Question: Why does the KdV equation leave the Schrödinger spectrum unchanged, and where do the soliton phase shifts come from?

I keep reading that if a potential V(x,t) evolves by the Korteweg–de Vries (KdV) equation, the energy levels of −d²/dx² + V stay where they are, however much the shape of V changes. Why should a nonlinear wave equation know anything about a linear eigenvalue problem? What happens to the rest of the scattering data? And if the levels are fixed, what makes two solitons come out of a collision displaced? I would like to see the signs and factors worked out, and to know how large the displacement is for ion-acoustic solitons in a hydrogen plasma.

Answer

The link is that the KdV equation can be written as a commutator equation for the Schrödinger operator. That fixes the levels and makes the remaining scattering data evolve by linear equations. Rebuilding the potential from these data then gives the solitons and their shifts.

1. Premises and conventions

All variables are dimensionless until section 9. Subscripts x and t denote partial derivatives, ∂ stands for ∂/∂x, and m and n label bound states. The KdV equation is taken in the form

V_t − 6VV_x + V_xxx = 0.   (1)

Let V be real and smooth on the whole line, and let V and all its derivatives fall off faster than any power of 1/|x|, uniformly on bounded intervals of t. At each t define

H = −∂² + V(x,t).

Here t is a parameter that labels a family of stationary Schrödinger problems. For such potentials I use three standard results of one-dimensional scattering theory.

(a) H is self-adjoint and has finitely many bound states. They are nondegenerate, with energies E_n = −κ_n² and κ_n > 0. Choose each eigenfunction real, with ∫ψ_n² dx = 1, and with its sign such that

ψ_n → c_n exp(−κ_n x) as x → +∞, with c_n > 0.   (2)

This defines the norming constant c_n. Integrals without limits run over the whole line.

(b) For each real k ≠ 0 there is one solution of Hψ = k²ψ with

ψ → exp(−ikx) + R(k) exp(ikx) as x → +∞,
ψ → T(k) exp(−ikx) as x → −∞,   (3)

and T(k) ≠ 0. For k > 0 this is a wave incident from the right, so R is the reflection amplitude from the right. Any solution at this energy that behaves as a multiple of exp(−ikx) at −∞ is a multiple of ψ.

(c) The levels and these solutions depend smoothly on t, and the asymptotic forms (2) and (3) may be differentiated with respect to x and t.

The set κ_n, c_n, R(k) is called the scattering data.

2. KdV as a commutator equation

Introduce the operator

B = −4∂³ + 6(V∂) + 3V_x.   (4)

Acting on a function ψ it gives Bψ = −4ψ_xxx + 3[Vψ_x + (Vψ)_x]. Integration by parts shows that B is antisymmetric, so ∫ψBψ dx = 0 for every real, smooth, rapidly decaying ψ.

Now work out [B,H] = BH − HB. Powers of ∂ commute with each other, and so do multiplications by functions. That leaves three pieces, each found with the product rule:

[−4∂³, V] = −4V_xxx − 12V_xx ∂ − 12V_x ∂²,

[6(V∂) + 3V_x, −∂²] = 3V_xxx + 12V_xx ∂ + 12V_x ∂²,

[6(V∂), V] = 6VV_x.

In the sum the terms with ∂ and ∂² cancel, and the commutator is multiplication by a function:

[B,H] = 6VV_x − V_xxx.

The derivative of H with respect to t is multiplication by V_t. Equation (1) is therefore equivalent to the Lax equation

H_t = [B,H].   (5)

Take any family of solutions of Hψ = Eψ and differentiate with respect to t:

H_t ψ + Hψ_t = E_t ψ + Eψ_t.

By (5), H_t ψ = BHψ − HBψ = −(H − E)Bψ. Collecting terms,

(H − E)(ψ_t − Bψ) = E_t ψ.   (6)

The next two sections apply (6) to the bound states and to the continuum.

3. The levels and the norming constants

Put ψ = ψ_n in (6), multiply by ψ_n and integrate. Since H is self-adjoint, H − E_n can be moved onto the factor ψ_n, which it annihilates. The left side vanishes, and the right side is dE_n/dt. Hence

κ_n(t) = κ_n(0).   (7)

A level that does not move cannot reach the continuum edge E = 0, either forwards or backwards in t. So no level is lost or created, and the number of bound states is constant too.

With E_t = 0, equation (6) says that ψ_n,t − Bψ_n is a decaying solution at the energy E_n, where ψ_n,t is the t derivative of ψ_n. The level is nondegenerate, so

ψ_n,t − Bψ_n = γψ_n

with γ independent of x. Multiply by ψ_n and integrate again. The first term gives half the t derivative of the norm, which is zero. The second vanishes because B is antisymmetric. Thus γ = 0 and

ψ_n,t = Bψ_n.

Now let x → +∞, where B reduces to −4∂³. Inserting (2) gives dc_n/dt = −4(−κ_n)³c_n = 4κ_n³c_n, and therefore

c_n(t) = c_n(0) exp(4κ_n³t).   (8)

4. Transmission and reflection

In the continuum hold k fixed, so that E_t = 0 by construction. By (6), ψ_t − Bψ solves the same Schrödinger equation as ψ. Far from the origin it equals ψ_t + 4ψ_xxx, and since (−ik)³ = ik³ and (ik)³ = −ik³, the forms (3) give

ψ_t − Bψ → (T_t + 4ik³T) exp(−ikx) as x → −∞,

ψ_t − Bψ → 4ik³ exp(−ikx) + (R_t − 4ik³R) exp(ikx) as x → +∞.

By (b), the first line shows that ψ_t − Bψ is a multiple of ψ. The incident wave in ψ has coefficient 1, so the second line shows that the multiple is 4ik³. Comparing the two remaining coefficients,

T_t + 4ik³T = 4ik³T,
R_t − 4ik³R = 4ik³R.

The solutions are

T(k,t) = T(k,0),   R(k,t) = R(k,0) exp(8ik³t).   (9)

Equations (7) to (9) answer the first part of your question. The levels, the transmission amplitude and |R| are constants of the motion. The change in the shape of V is carried by the norming constants and the phase of R. In particular, a potential that is reflectionless at one time is reflectionless at all times.

5. Rebuilding the potential

I use the Gelfand–Levitan–Marchenko theorem, which holds for the potentials of section 1. From the scattering data form

F(y) = Σ_n c_n² exp(−κ_n y) + (1/2π) ∫R(k) exp(iky) dk.

Then the equation

K(x,y) + F(x+y) + ∫ from x to ∞ of K(x,y′) F(y′+y) dy′ = 0,   y ≥ x,

has a unique solution K, and the potential is V = −2 d[K(x,x)]/dx. For R = 0, any finite set of distinct positive κ_n with positive c_n is the data of such a potential.

From here on take R = 0, and write g_n(x) = c_n exp(−κ_n x). Then F(x+y) = Σ_n g_n(x)g_n(y). The integral equation shows that K, as a function of y, is a combination of the g_n(y), so put

K(x,y) = −Σ_n b_n(x) g_n(y).

The g_n(y) are linearly independent, and the coefficient of each must vanish separately. This gives the linear system Mb = g for the column vectors b and g, with

M_mn = δ_mn + ∫ from x to ∞ of g_m g_n dy = δ_mn + g_m(x)g_n(x)/(κ_m + κ_n).

M is the unit matrix plus a Gram matrix. It is therefore positive definite, hence invertible, and its determinant is positive. Its x derivative is M_x = −ggᵀ. By Jacobi's formula for the derivative of a determinant,

K(x,x) = −gᵀM⁻¹g = tr(M⁻¹M_x) = ∂ ln det M.

So the potential is

V = −2∂² ln τ,   τ = det M.   (10)

The time enters through (8). The diagonal elements of M are 1 + f_n, where

f_n = [c_n(t)²/(2κ_n)] exp(−2κ_n x) = exp(−2κ_n ξ_n),

ξ_n = x − 4κ_n²t − x_n,   x_n = [1/(2κ_n)] ln[c_n(0)²/(2κ_n)].   (11)

6. One well and two wells

With one bound state, τ = 1 + f₁. Since ∂f₁ = −2κ₁f₁,

∂² ln(1 + f₁) = 4κ₁²f₁/(1 + f₁)² = κ₁² sech²(κ₁ξ₁),

and (10) gives

V = −2κ₁² sech²[κ₁(x − 4κ₁²t − x₁)].   (12)

This is the soliton: a well of depth 2κ₁² and width 1/κ₁, centred where f₁ = 1 and moving to the right at the speed 4κ₁². The speed is the growth rate 8κ₁³ of c₁² divided by the spatial decay rate 2κ₁ of g₁². Deeper wells are narrower and faster.

With two bound states, order them so that κ₂ > κ₁. The square of the off-diagonal element of M is 4κ₁κ₂f₁f₂/(κ₁ + κ₂)², so

τ = (1 + f₁)(1 + f₂) − 4κ₁κ₂f₁f₂/(κ₁ + κ₂)²,

or

τ = 1 + f₁ + f₂ + a f₁f₂,   a = [(κ₂ − κ₁)/(κ₂ + κ₁)]².   (13)

It is convenient to define

Λ = ln[(κ₂ + κ₁)/(κ₂ − κ₁)] > 0,   so that a = exp(−2Λ).   (14)

We can confirm directly that (13) gives a solution of (1). Inserting V = −2∂² ln τ turns the left side of (1) into −2∂(Q/τ²), with

Q = ττ_xt − τ_x τ_t + ττ_xxxx − 4τ_x τ_xxx + 3τ_xx².

Suppose τ is a sum of terms, each proportional to an exponential exp(px + ωt). Multiplying out, each pair of different terms contributes to Q its product times δp(δω + δp³), where δp and δω are the differences of their exponents. A term paired with itself contributes nothing.

For f_n the exponents are p = −2κ_n and ω = 8κ_n³, so ω + p³ = 0. Of the six pairs in (13), the four whose ratio is proportional to a single f_n therefore drop out. The pair 1 and a f₁f₂ and the pair f₁ and f₂ remain, and they give

Q = 48κ₁κ₂ [a(κ₁ + κ₂)² − (κ₂ − κ₁)²] f₁f₂.

This vanishes for the value of a in (13).

7. The phase shifts

Two observations let us read the collision off (13). First, a factor f₁ or f₂ can be divided out of τ without changing V, because its logarithm is linear in x. Second, if a term of τ tends to zero at fixed ξ_n, its x derivatives do too, since they are constant multiples of it. The limits may thus be taken inside (10).

Follow the fast well by holding ξ₂ fixed. Then f₂ is fixed, while

ξ₁ = ξ₂ + x₂ − x₁ + 4(κ₂² − κ₁²)t.

As t → −∞, ξ₁ → −∞ and f₁ → ∞. Dividing by f₁,

τ/f₁ → 1 + a f₂ = 1 + exp[−2κ₂(ξ₂ + Λ/κ₂)].

This is the soliton (12) with parameter κ₂, centred at ξ₂ = −Λ/κ₂. As t → +∞, f₁ → 0 and τ → 1 + f₂, which is the same soliton centred at ξ₂ = 0.

Follow the slow well by holding ξ₁ fixed. Now

ξ₂ = ξ₁ + x₁ − x₂ − 4(κ₂² − κ₁²)t,

and the two limits change places. As t → −∞, f₂ → 0 and τ → 1 + f₁, a soliton centred at ξ₁ = 0. As t → +∞, f₂ → ∞ and τ/f₂ → 1 + a f₁, a soliton centred at ξ₁ = −Λ/κ₁.

Nothing else is left over. Going from right to left, the largest term of τ is successively 1, f₁ and a f₁f₂ at early times, and 1, f₂ and a f₁f₂ at late times. Where one term dominates, ln τ tends to a linear function and V tends to zero. The two changeovers are the two wells just found.

The centres X₁ and X₂ thus approach these straight lines:

Before the collision:   X₁ = 4κ₁²t + x₁,   X₂ = 4κ₂²t + x₂ − Λ/κ₂.

After the collision:   X₁ = 4κ₁²t + x₁ − Λ/κ₁,   X₂ = 4κ₂²t + x₂.

Define the phase shift Δ_n as the outgoing position minus the position on the extrapolated incoming line, at the same t. Then

Δ₂ = +(1/κ₂) ln[(κ₂ + κ₁)/(κ₂ − κ₁)],

Δ₁ = −(1/κ₁) ln[(κ₂ + κ₁)/(κ₂ − κ₁)].   (15)

Both wells recover their depths, widths and speeds. The fast one is moved forward, and the slow one is moved back by a larger distance. The shifts do not depend on x₁ and x₂, so they are fixed by the two levels.

The shifts obey κ₁Δ₁ + κ₂Δ₂ = 0, which can be checked against (1). Integrating by parts,

d/dt ∫V dx = 0,   d/dt ∫V² dx = 0,   d/dt ∫xV dx = −3∫V² dx.

So ∫xV dx is one linear function of t throughout the collision. A separated well has the area ∫V dx = −4κ_n and contributes −4κ_n X_n to this integral. The sum κ₁X₁ + κ₂X₂ must therefore follow the same straight line before and after, and that is the relation just stated.

8. Why fixed levels still give a shift

The norming constant describes the tail of a bound state at the far right. If another well lies to the right of the one that binds the state, the tail has to pass through it, and this changes its amplitude.

The change follows from a Darboux transformation. For a single well at X₁ put W = κ₁ tanh[κ₁(x − X₁)], D = −∂ + W and D† = ∂ + W. Since W_x + W² = κ₁²,

D†D = −∂² + κ₁²,   DD† = H₁ + κ₁²,

where H₁ is the Schrödinger operator of that well. Evaluating DD†D in two ways gives H₁D = D(−∂²). So D maps free solutions to solutions in the well at the same energy. Applied to exp(−κ₂x), it yields

(κ₂ + κ₁ tanh[κ₁(x − X₁)]) exp(−κ₂x),

with the energy −κ₂². The prefactor is κ₂ − κ₁ on the far left and κ₂ + κ₁ on the far right. A tail that crosses the slow well is thus multiplied by exp(Λ), relative to free decay.

An isolated fast well at X₂ has the normalised bound state √(κ₂/2) sech[κ₂(x − X₂)], whose right tail is √(2κ₂) exp(κ₂X₂) exp(−κ₂x). Before the collision the slow well lies to its right, and afterwards it does not. In the limit of large separation,

c₂ = √(2κ₂) exp(κ₂X₂ + Λ) before,

c₂ = √(2κ₂) exp(κ₂X₂) after.

But c₂ follows the single exponential (8) at all times. The loss of Λ from the exponent must be made up by an advance of X₂ by Λ/κ₂.

For the slow well the crossing happens after the collision. Exchanging the labels gives the factor (κ₁ + κ₂)/(κ₁ − κ₂) = −exp(Λ). Its sign supplies the node of the excited state, and its magnitude requires X₁ to fall back by Λ/κ₁. This reproduces both lines of (15).

9. From a hydrogen plasma to equation (1)

Take a model plasma that is uniform, unbounded, unmagnetised and collisionless, with one ion species: cold protons of mass m_p and charge e. The electrons have a fixed temperature T_e and the Boltzmann density n₀ exp(eΦ/(k_B T_e)), where Φ is the electrostatic potential and n₀ the undisturbed density. The motion is planar, along z, and the disturbance vanishes far away. In SI units define the Debye length, the ion sound speed and the ion plasma frequency:

λ_D = √(ε₀k_B T_e/(n₀e²)),   C_s = √(k_B T_e/m_p),   ω_pi = C_s/λ_D.

Let Z = z/λ_D and S = ω_pi t_lab, where t_lab is the time in the rest frame of the undisturbed plasma. Let N be the ion density in units of n₀, u the ion velocity in units of C_s, and φ = eΦ/(k_B T_e). The ion continuity equation, the ion equation of motion and Poisson's equation become

∂N/∂S + ∂(Nu)/∂Z = 0,
∂u/∂S + u ∂u/∂Z = −∂φ/∂Z,
∂²φ/∂Z² = exp(φ) − N.

Consider weak, long disturbances that travel to the right. With a small parameter ε, set ζ = √ε (Z − S) and η = ε√ε S, and expand

N = 1 + εN₁ + ε²N₂ + …,   u = εu₁ + ε²u₂ + …,   φ = εφ₁ + ε²φ₂ + …

In these expansions the subscripts count orders of ε, and below a prime denotes ∂/∂ζ. The lowest order gives N₁′ = u₁′, u₁′ = φ₁′ and N₁ = φ₁. As the disturbance vanishes far away, N₁ = u₁ = φ₁. With this, the next order reads

∂φ₁/∂η − N₂′ + u₂′ + 2φ₁φ₁′ = 0,
∂φ₁/∂η − u₂′ + φ₂′ + φ₁φ₁′ = 0,
φ₂ − N₂ = φ₁″ − φ₁²/2.

Add the first two equations to remove u₂, and use the derivative of the third to remove φ₂ − N₂:

2 ∂φ₁/∂η + 2φ₁φ₁′ + φ₁‴ = 0.

Stopping at this order is a further premise of the model. Put φ = εφ₁, x = Z − S and t = S/2. Then ε cancels, leaving φ_t + 2φφ_x + φ_xxx = 0. The substitution V = −φ/3 turns this into (1). The correspondence is

V = −eΦ/(3k_B T_e),   x = (z − C_s t_lab)/λ_D,   t = ω_pi t_lab/2.   (16)

A hump of electrostatic potential is thus a well of the auxiliary operator H. By (12), a soliton with parameter κ is a sech² pulse with

height = 6κ² k_B T_e/e,   width w = λ_D/κ,   speed v = C_s(1 + 2κ²).   (17)

The speed follows from dx/dS = 4κ²/2. A shift Δ in x at fixed t is a displacement λ_D Δ along z.

10. Numerical illustration

For the model plasma assume k_B T_e = 2 eV and n₀ = 10¹⁶ m⁻³. Then

λ_D = 0.105 mm,   C_s = 1.38 × 10⁴ m/s,   ω_pi = 1.32 × 10⁸ s⁻¹.

Let a pulse of height 0.12 V overtake one of height 0.03 V, with R = 0. Equations (17) give the following values for the model.

Slow pulse: κ₁ = 0.0500, w₁ = 2.10 mm, v₁ − C_s = 69.2 m/s.

Fast pulse: κ₂ = 0.100, w₂ = 1.05 mm, v₂ − C_s = 277 m/s.

The levels of H stay at E₁ = −0.00250 and E₂ = −0.0100 throughout. While the fast pulse gains the distance w₁ + w₂ on the slow one at these speeds, it travels v₂(w₁ + w₂)/(v₂ − v₁) = 21.4 cm through the plasma.

The heights are in the ratio 4 to 1, so κ₂ = 2κ₁, a = 1/9 and Λ = ln 3 = 1.10. Since the two speeds differ, the origins of x and t can be chosen so that x_n = Λ/(2κ_n) for both pulses. At t = 0, with q = exp(−2κ₁x), we then have f₁ = 3q and f₂ = 3q², and (13) becomes

τ = 1 + 3q + 3q² + q³ = (1 + q)³,   so that V = −6κ₁² sech²(κ₁x).

At this instant the two pulses form a single hump of height 18κ₁²k_B T_e/e = 0.0900 V, which is lower than the fast pulse alone. The corresponding well still holds both levels.

When the pulses have separated again, (15) gives the displacements

λ_D Δ₂ = +1.15 mm,   λ_D Δ₁ = −2.31 mm.

At a fixed point far beyond the collision, a displacement changes the arrival time by −λ_D Δ_n/v_n. Compared with the extrapolation of their incoming motion, the fast pulse of the model arrives 81.8 ns early and the slow pulse arrives 166 ns late.

Both displacements grow in magnitude as the two heights approach each other, because Λ diverges logarithmically when the levels meet. The curves show (15) in the model plasma against the height of the fast pulse, with the slow pulse held at 0.03 V and λ_D = 0.105 mm; the vertical line marks the example at 0.12 V. At every height the fast pulse is moved forward and the slow one is moved back by a distance that is larger by the factor κ₂/κ₁.

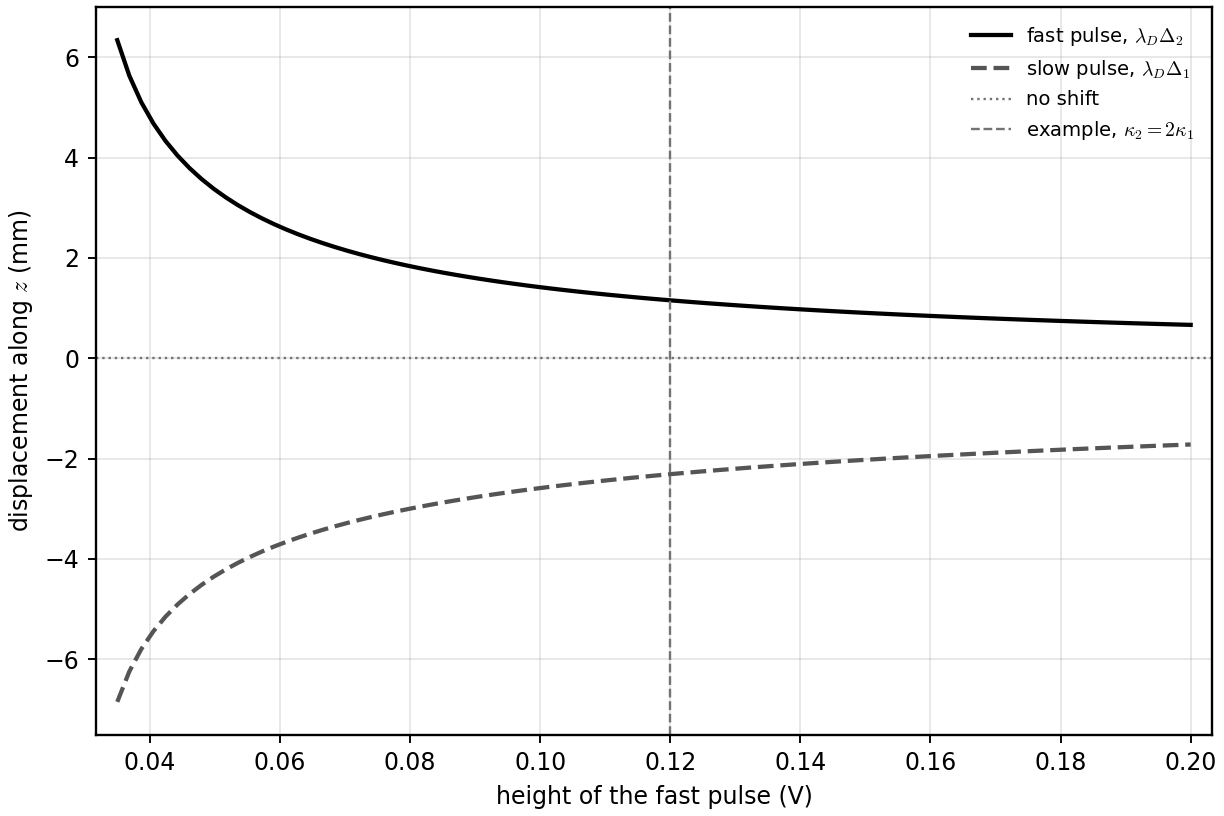

